Zero-temperature damping of transverse spin currents: an office hour

STUDENT: I don't believe the claim. At T = 0 Pauli blocking closes every collision channel, so no spin current should be damped.

LECTURER: That holds for the longitudinal current and fails for the transverse one. Here are my premises. A uniform, normal (unpaired) gas has two spin states of mass m and total density n, with polarisation P = (n↑ − n↓)/n ≪ 1 and kT ≪ E_F. The interaction is a contact term g n↑n↓ with g = 4πħ²a/m, and I keep leading order in k_F|a|. Here k_F = (3π²n)^(1/3), E_F = kT_F = ħ²k_F²/2m and v = ħk_F/m. Let Δ = μ↑ − μ↓ be the splitting of the two Fermi energies.

STUDENT: So Δ is the Zeeman splitting of the two hyperfine states?

LECTURER: No. Collisions conserve N↑ and N↓ separately, so the imbalance fixes Δ. A uniform Zeeman term commutes with the interaction. It makes all transverse spins precess together, and a rotating frame removes it. For free particles

Δ = E_F[(1+P)^(2/3) − (1−P)^(2/3)] = (4P/3)E_F(1 + 2P²/27 + …).

STUDENT: What does dimensional analysis give before any integral?

LECTURER: The rate is second order in a, so

1/τ = (E_F/ħ)(k_F a)² G(P, T/T_F).

Dimensions leave G free. Phase space must supply it.

THE OPEN CHANNEL

STUDENT: Then show me the channel.

LECTURER: The transverse current is J = Σ v_p c†(p↓)c(p↑), where v_p is the z-component of velocity. It commutes with the kinetic energy, so its damping comes from [J, V], where V is the interaction. In a volume L³ the commutator contains two processes:

(i) 1↑ 2↓ → 3↓ 4↓, with amplitude (g/L³)(v₃ − v₄)
(ii) 1↑ 2↑ → 3↑ 4↓, with amplitude of magnitude (g/L³)|v₁ − v₂|

STUDENT: These flip a spin. The interaction can't do that.

LECTURER: They are matrix elements of the commutator, and J itself flips a spin. If every v_p were the same number, J would be the total transverse spin. Both amplitudes would then vanish, as spin conservation demands.

Now measure each energy from the Fermi energy of its own spin: x = ε − μ_σ. Energy conservation in (i) and in (ii) becomes

x₃ + x₄ = x₁ + x₂ + Δ.

At T = 0 the initial x are negative and the final x positive. Four positive numbers must add up to Δ, and the volume of that region is Δ³/6. The channel is open.

STUDENT: Δ³? You promised me a rate proportional to Δ².

LECTURER: The current is carried by states between the two Fermi surfaces, and their number is proportional to Δ. One power cancels in the ratio.

HEAT AND SPLITTING TOGETHER

STUDENT: And at finite T? Adding T² to Δ² looks like interpolation.

LECTURER: It follows from an integral. Use kT as the unit of energy, y = Δ/kT, and let f be the Fermi function. A particle that gains energy u contributes

b(u) = ∫ f(x)[1 − f(x+u)] dx = u/(1 − e^(−u)).

Two particles together gain y, so the phase space is K(y) = ∫ b(u) b(y−u) du. With N(u) = 1/(e^u − 1), use

[1+N(u)][1+N(y−u)] = [1+N(y)][1+N(u)+N(y−u)].

The factor 1+N(y) leaves the integral. What remains has a zero-temperature part ∫₀^y u(y−u) du = y³/6. The two thermal terms are equal, and each gives

∫ |u|(y−u)N(|u|) du = 2y·π²/6 = π²y/3.

Hence

K(y) = y(y² + 4π²) / [6(1 − e^(−y))].

STUDENT: That exponential spoils the sum of squares.

LECTURER: The reverse processes remove it. To second order in V, Mori's formula gives the damping rate

1/τ⊥ = πħ Σ(w_a − w_b)|F_ba|² δ(E_b − E_a) / Σ(w_a − w_b)|J_ba|²,

where w are the equilibrium weights and F = [J, V]/(iħ), without its part proportional to J. I take the current to keep the shape of a uniform drift, which is a first-moment closure. Each transition turns one ↑ into ↓ at fixed energy, so w_b = w_a e^(−y). The factor 1 − e^(−y) cancels the denominator of K.

STUDENT: Now the prefactor, please.

LECTURER: Put all momenta on the Fermi sphere, with θ the angle between p₁ and p₂. In both processes the squared velocity difference is 4v² sin²(θ/2), and isotropy gives its z-part one third of that. Each process carries a factor ½ for its pair of equal spins, and the two add to one. The angular integral is

∫₀^π dθ sinθ sin²(θ/2)/(2cos(θ/2)) = 4/3.

With N₀ the density of states per spin, the numerator of Mori's formula, per volume and without πħ, is

(g²/ħ²)(4v²/3) N₀ [4π²m³/(2πħ)⁶] (4/3) (kT)³ K(y)(1 − e^(−y)).

The denominator per volume is N₀Δv²/3. Dividing and inserting g:

1/τ⊥ = [8ma²/(9πħ³)] [Δ² + (2πkT)²]
     = [32πma²k²/(9ħ³)] (T² + Ta²), with kTa = Δ/2π.

So G = (4/9π)[(Δ/E_F)² + (2πT/T_F)²].

THE LONGITUDINAL CURRENT

STUDENT: Why doesn't the same gap help a current of spin along the polarisation?

LECTURER: Its collisions are 1↑ 2↓ → 3↑ 4↓. One particle of each spin stands on either side, so Δ drops out of x₁ + x₂ = x₃ + x₄. The phase space is K(0)(kT)³ = (2π²/3)(kT)³, which vanishes at T = 0.

The velocity factor is now (v₁ − v₂ − v₃ + v₄)². Its cross term averages to zero over the angle between the two scattering planes, so the factor is twice the earlier one. Two spin species carry the current, so the norm doubles too. For P ≪ 1

1/τ∥ = [32πma²k²/(9ħ³)] T².

This equals 1/τ⊥ at Δ = 0, as rotational symmetry of an unpolarised gas requires.

REGIMES AND CROSSOVERS

STUDENT: Give me the limits with their corrections.

LECTURER: Define D⊥ = v²τ⊥/3 and D∥ = v²τ∥/3, and let τ₀ be τ⊥ at T = 0.

Cold, T ≪ Ta: τ⊥ = τ₀(1 − T²/Ta² + …). D⊥ saturates while D∥ grows as 1/T².
Warm, Ta ≪ T ≪ T_F: τ⊥ = τ∥(1 − Ta²/T² + …). The two coefficients merge.
Crossover in temperature: at T = Ta the transverse rate is twice its zero-temperature value.
Crossover in polarisation: at fixed T it lies at P* = (3π/2)T/T_F to leading order, and 1/τ⊥ = (1/τ∥)(1 + P²/P*²).

At T = 0 and to leading order in P,

D⊥ = (27π/32)(ħ/m) / (k_F a P)².

STUDENT: So as P → 0 the saturated value diverges. Isn't that a contradiction with a finite D at P = 0?

LECTURER: The limits don't commute. At fixed T > 0, sending P to zero takes you past P*, and D⊥ tends to the finite D∥. The divergence needs T → 0 first.

A CURRENT THAT ALSO TURNS

STUDENT: You removed the part of F proportional to J. What did it do?

LECTURER: It rotates the current. The mean field of the polarised gas turns the spin current about the polarisation at Ω = |g|nP/ħ. The total spin is parallel to its own mean field and doesn't turn. In a steady state with a weak gradient, the current along the gradient's own spin direction has the coefficient

D_eff = D⊥ / (1 + X²), X = Ωτ⊥.

At T = 0, X₀ = 27/(8k_F|a|P) to leading order. Small X gives D⊥(1 − X² + …), and large X gives D⊥/X². Insert the zero-temperature expressions for X₀ ≫ 1:

D_eff → (2π/27) ħ/m.

STUDENT: The scattering length, the density and the polarisation have all gone?

LECTURER: Yes. D⊥ and X₀² both scale as 1/(k_F a P)², and the quotient keeps ħ/m. The energy ħΩ would shift Δ by a fraction 2k_F|a|/π, which belongs to the next order in k_F|a|.

STUDENT: Does D_eff fall with temperature, as D⊥ does?

LECTURER: Not at first, if X₀ > 1. With w = 1 + T²/Ta² it is proportional to w/(w² + X₀²), which rises until w = X₀. The formula puts the maximum at T_r = Ta√(X₀ − 1). For X₀ ≫ 1,

(T_r/T_F)² = 3P/(2π²k_F|a|),

so the premise kT ≪ E_F covers the maximum when this ratio is small.

NUMBERS FOR THE LITHIUM GAS

STUDENT: Put in ⁶Li at 10 percent polarisation.

LECTURER: The mass is 6.015 amu. I assume a total density of 1.00 × 10¹³ cm⁻³ and an attractive scattering length of assumed magnitude 30 nm. The results belong to this uniform model gas.

k_F|a| = 0.200
T_F = 1790 nK
Δ/E_F = 0.133
Ta = 38.0 nK, or 0.0212 T_F
τ₀ = 0.0423 s
D⊥ at T = 0: 0.699 cm²/s

Three temperatures show the crossover:

T (nK) | T/Ta | τ⊥ (s) | τ∥ (s) | D⊥ (cm²/s) | D∥ (cm²/s)
10 | 0.263 | 0.0396 | 0.613 | 0.654 | 10.1
40 | 1.05 | 0.0201 | 0.0383 | 0.332 | 0.632
200 | 5.26 | 0.00148 | 0.00153 | 0.0244 | 0.0253

STUDENT: In the first row the longitudinal coefficient is far ahead. In the last they nearly agree.

LECTURER: Their ratio is D∥/D⊥ = 1 + Ta²/T², which gives 15.5 in the first row and 1.04 in the last. At the first temperature the crossover polarisation is P* = 2.63 percent, so your gas lies on the saturated side.

T/Ta runs along the horizontal axis of the plot, which shows D⊥ and D∥ with the polarisation held at 10 percent, the density at 1.00 × 10¹³ cm⁻³ and |a| at 30 nm. On cooling below Ta, the transverse curve levels off while the longitudinal one keeps rising. Well above Ta the two merge.

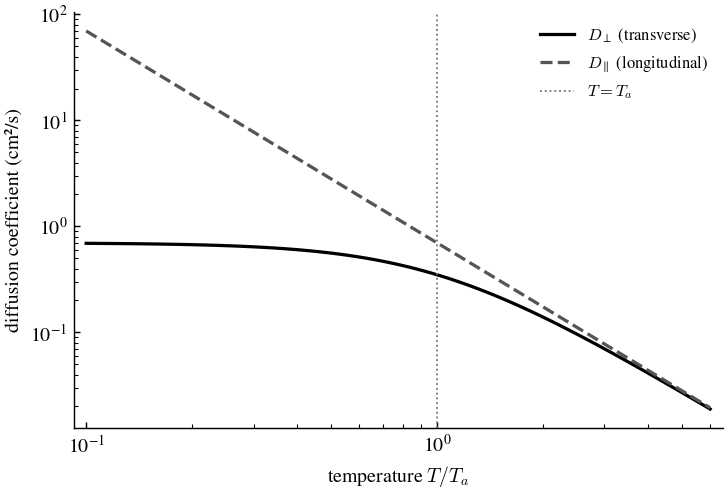

STUDENT: And the rotation?

LECTURER: X₀ = 169, so D_eff at T = 0 is 2.46 × 10⁻⁵ cm²/s, far below D⊥. The formula's maximum falls at T_r = 0.275 T_F. I wouldn't take that position as a precise prediction, because it rests on an expansion in T/T_F.

STUDENT: Then my Pauli argument fails because it counted one Fermi surface.

LECTURER: Yes. A transverse current lives between two of them, and the energy Δ pays for its collisions at T = 0. The rate there is 8ma²Δ²/(9πħ³), and temperature takes over when 2πkT exceeds Δ.